Dear Ines,

The potential step between your n$^+$ buffer and your n$^-$ drift layer in 4H-SiC depends on two dopings and the temperature. Suppose you change one of them and leave the rest of the wafer alone. Which layer takes up the change in potential, what happens to the field at the interface, and do the electrons that spill out of the buffer reach farther into the drift layer? I answer first from the structure of the result, then with numbers.

\textbf{The junction and the four changes.} Let the interface be the plane $x=0$. The buffer fills $x<0$ with donor density $N_+$, and the drift layer fills $x>0$ with $N_-<N_+$. The starting point is $N_+=10^{17}$ cm$^{-3}$, $N_-=10^{15}$ cm$^{-3}$ and $T=300$ K. From there I make four separate changes:
\begin{itemize}
\item[A.] the buffer doping rises tenfold, to $10^{18}$ cm$^{-3}$;
\item[B.] the drift doping falls tenfold, to $10^{14}$ cm$^{-3}$;
\item[C.] the temperature doubles, to $600$ K;
\item[D.] the drift doping rises to half the buffer doping, $5 \times 10^{16}$ cm$^{-3}$.
\end{itemize}
To measure the spill-over I use a marker density $n_m=10^{16}$ cm$^{-3}$ and call the depth $x_m>0$ at which the electron density $n$ has fallen to $n_m$ the reach.

The premises are thermal equilibrium, an abrupt doping step, fully ionized donors, Boltzmann statistics for the electrons, no sheet charge at the interface, and layers thick enough for the field to vanish in their interiors. The permittivity $\varepsilon$ is the same on both sides and at both temperatures; I use an assumed relative value of $10$. The numbers below therefore belong to this model junction.

I also leave out holes. Their density is highest where $n$ is lowest, in the drift layer. Take the compiled gap of $3.26$ eV (Deguchi 2016), held fixed with temperature, and an assumed effective density of states of $5 \times 10^{19}$ cm$^{-3}$ for each band. In the hot case C the drift layer then holds $0.0010$ holes per cm$^3$, against $10^{15}$ donors per cm$^3$. In the cases at $300$ K the density is lower still.

\textbf{How the step divides.} Let $\phi$ be the electrostatic potential, $q$ the elementary charge and $E=-d\phi/dx$ the field, positive when it points from buffer to drift layer. In equilibrium $d\phi/dx=(kT/q)\,d(\ln n)/dx$, so the total drop from buffer to drift layer is $(kT/q)\ln r$ with $r=N_+/N_-$. In a layer with doping $N$, Poisson's equation reads
\begin{equation}
\frac{d^2\phi}{dx^2}=\frac{q}{\varepsilon}\,(n-N).
\end{equation}
Multiply by $d\phi/dx$, written through $n$ on the right, and integrate from the neutral interior, where $E=0$ and $n=N$:
\begin{equation}
E^2=\frac{2kT}{\varepsilon}\left[n-N-N\ln\frac{n}{N}\right].
\label{first}
\end{equation}
This holds on each side with that side's doping. At the interface both $n$ and $E$ are continuous. Call the density there $n_0$ and the drop on the buffer side $a\,kT/q$, so that $n_0=N_+e^{-a}$. When the two versions of (\ref{first}) are equated, $n_0$ cancels outside the logarithms and leaves a linear equation,
\begin{equation}
N_-\,(1+\ln r-a)=N_+\,(1-a),
\end{equation}
with the solution
\begin{equation}
a=1-\frac{\ln r}{r-1}.
\label{a}
\end{equation}
Since $0<\ln r<r-1$ for $r>1$, the buffer drop lies between zero and $kT/q$, whatever the doping ratio. The remainder, $(\ln r-a)\,kT/q$, falls in the drift layer. Moreover
\begin{equation}
\frac{da}{dr}=\frac{\ln r-1+1/r}{(r-1)^2}>0,
\end{equation}
so a larger ratio brings the buffer drop closer to its ceiling.

The interface field follows from the buffer version of (\ref{first}):
\begin{equation}
E_0=\frac{kT}{qL_+}\sqrt{2g},\qquad g=e^{-a}-1+a,
\label{field}
\end{equation}
where $L_+=\sqrt{\varepsilon kT/(q^2N_+)}$ is the Debye length of the buffer. As $a$ grows, $g$ grows too, because $dg/da=1-e^{-a}>0$. In the limit $r\to\infty$ we have $a\to1$ and $g\to1/e$, with $e$ Euler's number. Then $n_0\to N_+/e$, approached from above, and $E_0\to(kT/qL_+)\sqrt{2/e}$, approached from below. By Gauss's law $\varepsilon E_0/q$ is the number of electrons per area that have moved into the drift layer.

\textbf{How far the electrons reach.} In the drift layer $dx=-(kT/q)\,dn/(nE)$. With $v=\ln(n/N_-)$ and $L_-=\sqrt{\varepsilon kT/(q^2N_-)}$, the reach is
\begin{equation}
x_m=\frac{kT}{q}\int_{n_m}^{n_0}\frac{dn}{nE}
=\frac{L_-}{\sqrt2}\int_{\ln(n_m/N_-)}^{\ln(n_0/N_-)}\frac{dv}{\sqrt{e^v-1-v}} .
\label{reach}
\end{equation}
For $r\gg1$ there is a region next to the interface where $n\gg N_-[1+\ln(n/N_-)]$. If the smaller term is dropped there, the integral gives
\begin{equation}
n=n_0\left(1+\frac{x}{\sqrt2\,L_s}\right)^{-2},\qquad L_s=\sqrt{\frac{\varepsilon kT}{q^2n_0}} .
\label{power}
\end{equation}
Setting $n=n_m$ turns this into $x_m\approx\sqrt2\,(L_m-L_s)$, where $L_m$ is the Debye length at the marker density. The dropped term is positive and lowers $E$ at a given $n$, so the full reach (\ref{reach}) is longer than this estimate.

\textbf{Change A, by reasoning.} The total drop grows by $(kT/q)\ln10$, which is $59.5$ mV. The buffer cannot take much of that: at the start it is $1.20$ mV short of its ceiling. So the drift layer, whose doping you did not touch, must take at least $58.3$ mV.

The interface density rises, because
\begin{equation}
\frac{d}{dr}\ln\frac{n_0}{N_-}=\frac{r-1-\ln r}{(r-1)^2}>0,
\end{equation}
but by less than a factor of ten, because $a$ grows as well. The field gains a factor $\sqrt{10}$ from $L_+$ and a further factor from $g$. Since $g$ cannot pass $1/e$, this further factor stays below $1.042$.

For the reach, look at (\ref{first}) on the drift side. It does not contain $N_+$. The profile in the drift layer is therefore a piece of one fixed curve, and the buffer doping sets where on that curve the layer begins. A higher $n_0$ adds a steep stretch at the front and moves the marker deeper. The gain is bounded: for large $v$ the integrand in (\ref{reach}) falls as $e^{-v/2}$, so the integral converges when its upper limit goes to infinity. Within the premises, no buffer doping can push the marker beyond that depth.

\textbf{Change B, by reasoning.} The ratio $r$ becomes the same as in A, and the temperature is the same. So the total drop, the buffer drop and the drift drop all change exactly as in A. The interface does not. With $N_+$ fixed, the growth of $a$ makes $n_0=N_+e^{-a}$ fall, though never below $N_+/e$. The field rises, because $g$ rises while $L_+$ stays put, and its gain is again limited to the factor $1.042$.

The reach is where intuition can mislead. The drift layer's own Debye length $L_-$ grows by $\sqrt{10}$, which suggests a deeper spill-over. Yet the reach to a fixed density must shrink, for two reasons. The profile starts from a lower $n_0$. And at any given $n>N_-$ the field is stronger, since
\begin{equation}
\frac{\partial}{\partial N_-}\left[N_-\left(1+\ln\frac{n}{N_-}\right)\right]=\ln\frac{n}{N_-}>0,
\end{equation}
so a lower $N_-$ subtracts less in (\ref{first}). Physically, the fixed donors compensate part of the electron charge; with fewer of them, the same electron density carries more net charge, and the stronger field at that density makes $n$ fall more steeply there.

\textbf{Change C, by reasoning.} The ratio $r$ is unchanged, hence so are $a$, $g$ and $n_0$. Every potential drop is proportional to $T$ and doubles. Every Debye length is proportional to $\sqrt T$. The field, a voltage over a length, therefore grows by $\sqrt2$, and so does the reach, because the limits of the integral in (\ref{reach}) stay where they were.

\textbf{Change D, by reasoning.} This is B in the opposite direction, carried much further, to $r=2$. The total drop shrinks and so do both parts, but not in proportion. The buffer's share of the total is
\begin{equation}
f=\frac{a}{\ln r}=\frac1s-\frac1{e^s-1},\qquad s=\ln r,
\end{equation}
with the derivative
\begin{equation}
\frac{df}{ds}=\frac{1}{4\sinh^2(s/2)}-\frac1{s^2}<0,
\end{equation}
because $\sinh(s/2)>s/2$. The share therefore rises as the step gets smaller, and it tends to one half as $r\to1$: a weak step divides equally. A smaller $a$ means a higher $n_0$ and a weaker field. The reach loses its meaning here, since $n$ stays above $N_-$, which now exceeds the marker density.

\textbf{By calculation.} Equations (\ref{a}), (\ref{field}) and (\ref{reach}) give the following values.

\begin{center}
\begin{tabular}{lccccc}
 & start & A & B & C & D\\ \hline
total drop (mV) & $119$ & $179$ & $179$ & $238$ & $17.9$\\
buffer drop (mV) & $24.6$ & $25.7$ & $25.7$ & $49.3$ & $7.93$\\
drift drop (mV) & $94.4$ & $153$ & $153$ & $189$ & $9.99$\\
$n_0/N_+$ & $0.385$ & $0.370$ & $0.370$ & $0.385$ & $0.736$\\
$E_0$ (mV/nm) & $1.78$ & $5.83$ & $1.84$ & $2.52$ & $0.631$\\
$x_m$ (nm) & $29.8$ & $48.9$ & $26.2$ & $42.1$ & ---
\end{tabular}
\end{center}

In A the buffer takes $1.02$ mV of the added potential and the drift layer the rest. The interface density grows by a factor $9.61$ and the field by $3.28$, on the predicted sides of $10$ and $\sqrt{10}$. The marker moves from $29.8$ to $48.9$ nm, and the depth it cannot pass is $57.7$ nm. The short estimate $\sqrt2\,(L_m-L_s)$ gives $26.2$ nm at the start and $44.7$ nm after the change, below the full values as it must be.

In B the three drops repeat those of A. The interface density is multiplied by $0.961$ and the field by $1.036$, while the reach falls to $26.2$ nm although $L_-$ has grown from $120$ to $378$ nm.

How far can a heavier buffer doping push the marker, and does a lighter drift doping help? The figure shows the reach $x_m$ against $N_+$ for $N_-=10^{15}$ and $10^{14}$ cm$^{-3}$, with the temperature held at $300$ K and the marker density at $10^{16}$ cm$^{-3}$. Both curves rise and flatten, the one for the starting drift doping staying below its limit of $57.7$ nm, and the lighter drift doping gives the shorter reach at every buffer doping shown.

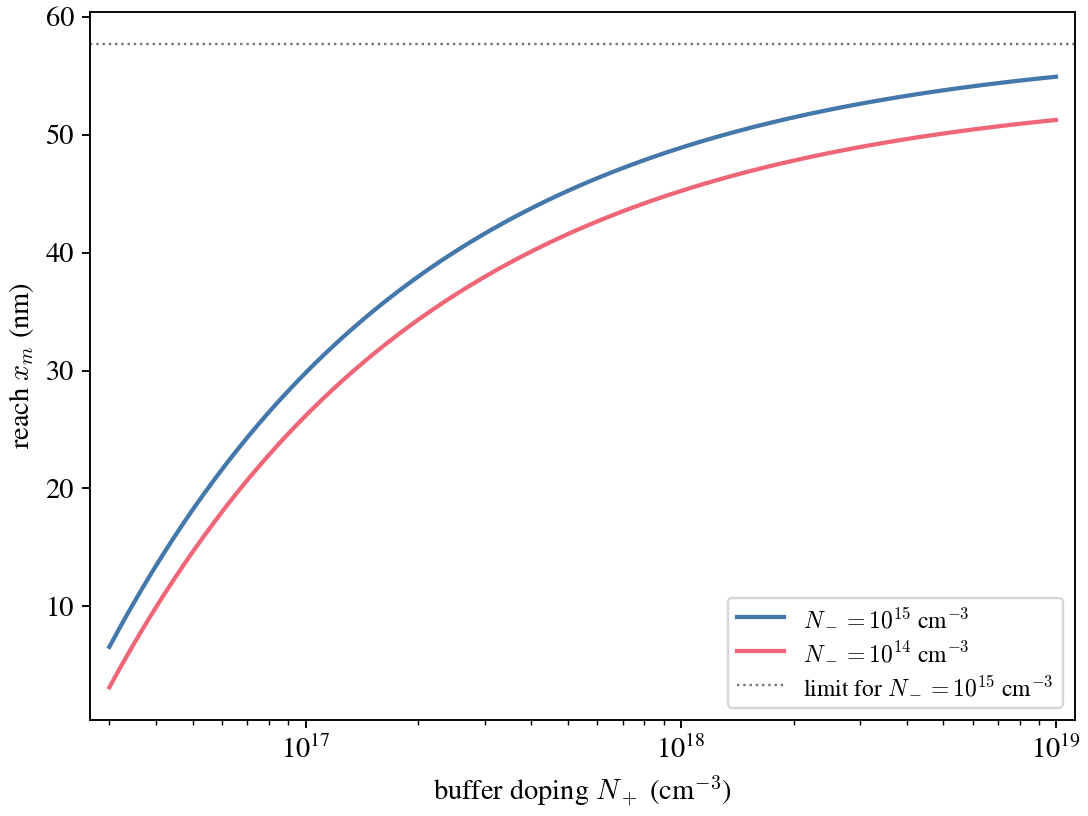

In C the drops double, and the field and the reach both grow by the factor $1.414$. In D the buffer's share of the total rises from $0.207$ to $0.443$, and the field drops to $0.355$ of its starting value.

A and B together show what the potential drops alone can and cannot tell you. At a given temperature the drops depend on the ratio of the dopings, so the two changed wafers would show the same step, divided in the same way. Their interface fields differ by $\sqrt{10}$, because $g$ is the same and the buffer Debye lengths are not. To learn which doping has moved, measure the field or the electron density at the interface.

Yours,\\
Paul